Anharmonic correction to the harmonic oscillator propagator

Statement

A particle of mass m moves on a line in a potential V(x) that has a minimum, V = 0, at x = 0. Its propagator K = ⟨x_b|exp(−iHT/ħ)|x_a⟩ is the sum of exp(iS/ħ) over the paths that lead from x_a to x_b in the time T, where S is the action of a path. If V = mω²x²/2 and 0 < ωT < π, the propagator is

K₀ = √[mω/(2πiħ sin ωT)] exp{imω[(x_a² + x_b²) cos ωT − 2x_a x_b]/(2ħ sin ωT)},  (1)

with √(1/i) = exp(−iπ/4). As ω → 0 it goes over into the free propagator √[m/(2πiħT)] exp[im(x_b − x_a)²/(2ħT)].

The assumption examined here is that V is quadratic. To drop it, write

V(x) = mω²x²/2 + gx³ + fx⁴ + …,  (2)

so that ω is fixed by the curvature at the minimum. With the oscillator length ℓ = √(ħ/(mω)), define the pure numbers

q = x/ℓ,  θ = ωT,  z = tan(θ/2),  ε = gℓ³/(ħω),  η = fℓ⁴/(ħω).

The anharmonic terms are treated as a formal power series about the classical path of the harmonic oscillator, at fixed q_a, q_b and θ, with 0 < θ < π. The term in xⁿ counts as order εⁿ⁻², so η is of order ε². Every statement below about the anharmonic propagator refers to the terms of this series.

The first correction comes from the cubic term:

K = K₀[1 + A + iΦ + O(ε²)],  (3)

A = εz²(q_a + q_b),  (4)

Φ = −(ε/6) z (q_a + q_b)[3(q_a² + q_b²) + z²(q_a + q_b)²].  (5)

Both A and Φ are real. To first order, A is the relative change of the modulus of K, and Φ is the change of its phase.

For a model of the H₂ stretch at 4401 cm⁻¹, a Morse potential with an assumed depth of 5 eV, the expansion parameter is ε = −0.117. Over a quarter period, with both end points at x = ℓ, the corrections are A = −0.234 and Φ = 0.389 rad.

Where the assumption enters

Let u = ωt, and let a prime denote d/du. The action is

S/ħ = ∫₀^θ (q′²/2 − q²/2 − εq³ − ηq⁴ − …) du.

Write each path as q = q_c + y. Here

q_c(u) = [q_a sin(θ − u) + q_b sin u]/sin θ  (6)

solves q_c″ + q_c = 0 with the given end points, and the fluctuation y vanishes at u = 0 and u = θ. In the quadratic part of the action, the terms linear in y cancel after an integration by parts. What remains is

S/ħ = σ + ½∫₀^θ (y′² − y²) du − ε∫₀^θ (q_c³ + 3q_c²y + 3q_c y² + y³) du + O(ε²).  (7)

The harmonic action σ of the path q_c is a boundary term:

σ = ½[q_b q_c′(θ) − q_a q_c′(0)] = [(q_a² + q_b²) cos θ − 2q_a q_b]/(2 sin θ).

The assumption enters at (7), where it removes everything after the first integral. The action of the fluctuation is then quadratic, so the path integral is Gaussian. It is also free of q_c, so the Gaussian integral gives a prefactor that does not depend on the end points. The cubic term spoils both properties: y³ is not quadratic, and 3q_c y² makes the stiffness of the fluctuation depend on where the path runs.

To complete the harmonic case, expand y = Σ aₙφₙ in the orthonormal modes φₙ(u) = √(2/θ) sin(nπu/θ), n = 1, 2, …. The first integral in (7), with its factor ½, becomes

½ Σ λₙaₙ²,  λₙ = (nπ/θ)² − 1.

For 0 < θ < π every λₙ is positive. Each Fresnel integral over aₙ is then proportional to 1/√λₙ and has the same phase as for a free particle, whose eigenvalues are (nπ/θ)². By Euler's product for the sine, the ratio of the two fluctuation determinants is

∏ₙ [1 − θ²/(nπ)²] = (sin θ)/θ.

The free prefactor √[m/(2πiħT)] is therefore multiplied by √(θ/sin θ). Together with exp(iσ), this gives (1).

Derivation of the first correction

Let ⟨…⟩ denote the normalised average over y with the Gaussian weight exp(½ i Σ λₙaₙ²). Expanding the exponential of (7) to first order in ε gives

K/K₀ = 1 − iε∫₀^θ ⟨q_c³ + 3q_c²y + 3q_c y² + y³⟩ du + O(ε²).

The weight is even in y, so ⟨y⟩ and ⟨y³⟩ vanish. The modes are independent and ⟨aₙ²⟩ = i/λₙ, so

⟨y(u)y(v)⟩ = iγ(u, v),  γ(u, v) = Σ φₙ(u)φₙ(v)/λₙ.

This sum is the Green function of the operator −d²/du² − 1 that vanishes at both ends. It is symmetric in u and v, and its closed form is

γ(u, v) = sin u sin(θ − v)/sin θ  for u ≤ v.  (8)

Indeed, (8) and its symmetric extension solve the homogeneous equation on either side of u = v, vanish at the ends, and have a slope that jumps by −1 at u = v. The factor i in the covariance makes the fluctuation term real:

Φ = −ε∫₀^θ q_c³ du,  A = 3ε∫₀^θ q_c(u) γ(u, u) du.  (9)

Two integrals are needed:

I₁ = ∫₀^θ sin³u du = (1 − cos θ)²(2 + cos θ)/3,

I₂ = ∫₀^θ sin²u sin(θ − u) du = (1 − cos θ)²/3.

The second follows from the first on expanding sin(θ − u), which gives I₂ = (sin⁴θ)/3 − I₁ cos θ. Both keep their values when u and θ − u are exchanged in the integrand. Inserting (6) and (8) into (9) therefore yields

A = 3ε(q_a + q_b) I₂/sin²θ,

Φ = −ε[(q_a³ + q_b³) I₁ + 3q_a q_b(q_a + q_b) I₂]/sin³θ.

The half-angle relations sin θ = 2z/(1 + z²) and cos θ = (1 − z²)/(1 + z²) give

3I₂/sin²θ = z²,  I₁/sin³θ = z(3 + z²)/6,  3I₂/sin³θ = z(1 + z²)/2.

The first of these proves (4). In Φ, the terms in z³ combine into (q_a + q_b)³ and the terms in z into 3(q_a + q_b)(q_a² + q_b²), each with the factor −ε/6. This proves (5).

Consequences

The two corrections are linked. The harmonic action is stationary at q_c, so the first-order displacement of the classical path does not change the action at first order, and σ + Φ is the classical action in units of ħ to that order. Differentiating (5) gives

−∂²(σ + Φ)/∂q_a∂q_b = (1 + A)²/sin θ + O(ε²).

The square root of this expression carries the factor 1 + A. Through first order, the prefactor of K is thus proportional to the square root of the mixed derivative of the classical action, which is the Van Vleck form.

For short times z ≈ θ/2, and

A ≈ εθ²(q_a + q_b)/4,  Φ ≈ −εθ(q_a + q_b)(q_a² + q_b²)/4.

The phase is −θ times the average of εq³ along the straight line between the end points. The modulus changes one order later in θ.

Near the half period, put δ = π − θ. Then z ≈ 2/δ, and for q_a + q_b ≠ 0

A ≈ 4ε(q_a + q_b)/δ²,  Φ ≈ −(4/3)ε(q_a + q_b)³/δ³.

The growth arises because λ₁ tends to zero, while the midpoint of the path, q_c(θ/2) = (q_a + q_b)/(2 cos(θ/2)), moves far from the minimum. The first-order term in (3) is smaller than the leading term when

A² + Φ² < 1.  (10)

For any ε ≠ 0 and q_a + q_b ≠ 0, this condition is violated in an interval of θ below π. It is therefore more restrictive than the condition 0 < θ < π under which (1) was derived.

End points at the minimum

Both (4) and (5) vanish when q_b = −q_a, and the series then has no term of first order. For q_a = q_b = 0 and a quarter period, θ = π/2, the leading correction is a phase of second order:

K/K₀ = 1 + iΨ + …,  Ψ = 3πη/16 + (8/3 − 23π/32)ε².  (11)

To prove this, note that q_c = 0 for these end points. The terms of order ε² are

−iη∫⟨y(u)⁴⟩ du − (ε²/2)∬⟨y(u)³y(v)³⟩ du dv.

By Wick's theorem, a Gaussian average is the sum over all pairings, and each pair contributes iγ. The first average has 3 pairings. The second has 9 in which one pair joins u to v, and 6 in which three pairs do. With i² = −1 and i³ = −i,

Ψ = 3ηJ₁ + (9/2)ε²J₂ + 3ε²J₃,

where J₁ = ∫γ(u, u)² du, J₂ = ∬γ(u, u)γ(u, v)γ(v, v) du dv and J₃ = ∬γ(u, v)³ du dv, all over the range from 0 to π/2.

At θ = π/2, equation (8) reads γ = sin u cos v for u ≤ v. Each double integral is twice its part with u ≤ v, and integrating over u first leaves

J₁ = ∫ sin²u cos²u du = π/16,

J₂ = (2/3)∫ sin⁴v cos²v dv = π/48,

J₃ = 2∫ cos³v [2/3 − cos v + (cos³v)/3] dv = 8/9 − 13π/48.

These values give (11).

The density matrix and the mean displacement

In thermal equilibrium at the inverse temperature β, the cubic term displaces the mean position at first order by

x̄ = −(3/2) εℓ coth(βħω/2).  (12)

The proof uses the substitution T = −iħβ, which turns the propagator into the unnormalised density matrix ⟨x_b|exp(−βH)|x_a⟩. It replaces z by −iw, with w = tanh(βħω/2). On the diagonal, q_a = q_b = q, the harmonic action is σ = −zq², and (3) to (5) give the density

ρ(q) ∝ exp(−wq²){1 − ε[2w²q + (2w − 4w³/3)q³]}.

The correction is odd in q, so the trace, which is the partition function, does not change at first order. The Gaussian factor has the second moment 1/(2w) and the fourth moment 3/(4w²). The mean of q is therefore

−ε[w + (2w − 4w³/3)·3/(4w²)] = −3ε/(2w),

which is (12). At zero temperature w = 1, and the displacement of the ground state is −3εℓ/2.

Size for the H₂ stretch

Let x be the change of the bond length. Rotation is left out, and x ranges over the whole line. The mass m is the reduced mass, half the atomic mass of 1.008 amu. The given wavenumber ν̃ = 4401 cm⁻¹ is taken as the harmonic one, so that ω = 2πcν̃, with c the speed of light. Then

ω = 8.29 × 10¹⁴ s⁻¹,  ħω = 0.546 eV,  ℓ = 12.3 pm.

Equation (1) covers times up to the half period π/ω = 3.79 fs. The length ℓ is the classical turning point of the harmonic oscillator at its zero-point energy ħω/2, so q = 1 marks the edge of the zero-point motion.

The frequency does not fix g or f. For these, take the Morse model

V(x) = D[1 − exp(−κx)]² = D(κ²x² − κ³x³ + 7κ⁴x⁴/12 − …),

with the assumed depth D = 5 eV. The corrections that follow are those of this model. Comparison with (2) gives Dκ² = mω²/2, g = −Dκ³ and f = 7Dκ⁴/12, and hence

ε = −√[ħω/(8D)],  η = 7ε²/6.  (13)

Numerically, κ = 18.9 nm⁻¹, ε = −0.117 and η = 0.0159.

The table lists (4) and (5) for a path that starts and ends at x = ℓ, and for one that runs from the minimum to x = ℓ. The pairs in the headings are (q_a, q_b), and phases are in radians.

θ | T (fs) | A (1, 1) | Φ (1, 1) | A (0, 1) | Φ (0, 1)
π/6 | 0.632 | −0.0168 | 0.0656 | −0.00839 | 0.0160
π/3 | 1.26 | −0.0779 | 0.165 | −0.0389 | 0.0375
π/2 | 1.89 | −0.234 | 0.389 | −0.117 | 0.0779
2π/3 | 2.53 | −0.701 | 1.21 | −0.350 | 0.202

Since ε is negative, the first-order term lowers the modulus and advances the phase on the stretched side, q_a + q_b > 0. Reflecting both end points to the compressed side reverses both signs.

For q_a = q_b = 1, the corrections are A = 2εz² and Φ = −ε(2z + 4z³/3), and both grow in magnitude with θ. Condition (10) holds up to θ = 1.96 rad, or T = 2.36 fs, which is 62 percent of the half period. In the last row of the table, the first-order term for these end points already exceeds the leading term.

As θ increases at fixed q_a = q_b = 1 and ε = −0.117, the plot follows A, Φ and the size √(A² + Φ²) of the first-order term. At short times the phase makes up nearly all of it, since Φ starts linearly in θ and A only quadratically. Both then steepen, and the size reaches 1, that of the leading term, at θ = 1.96 rad, beyond which condition (10) fails.

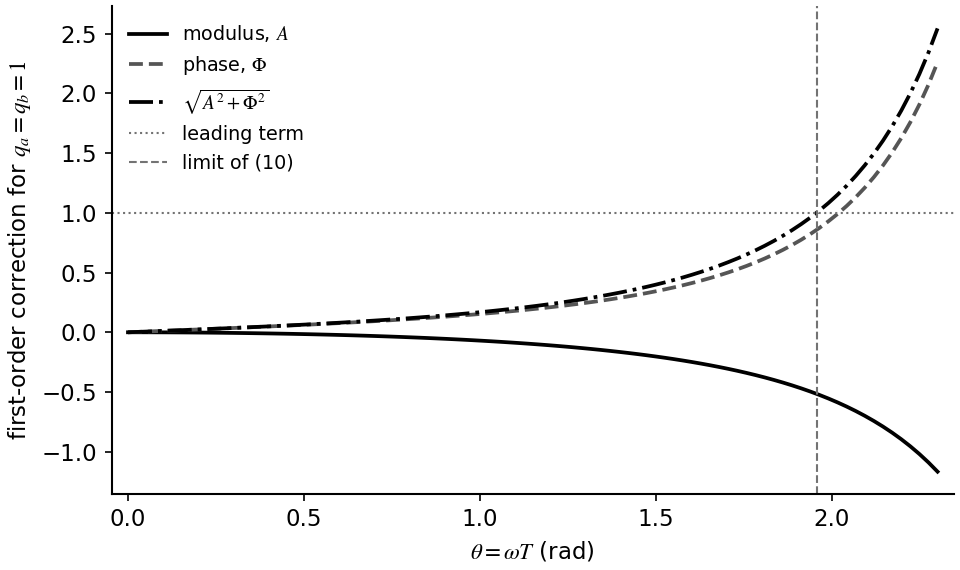

For q_a = q_b = 0, equations (11) and (13) give Ψ = (8/3 − π/2)ε² = 0.0149 rad at the quarter period. The first-order phase at the same time for q_a = q_b = 1 is larger by a factor of 26.

At 300 K, βħω = 21.1, and (12) gives a mean bond extension of 2.16 pm, or 0.175 ℓ. By (13), at fixed m and ω the quantities A, Φ and x̄ vary with the assumed depth as 1/√D, and Ψ varies as 1/D.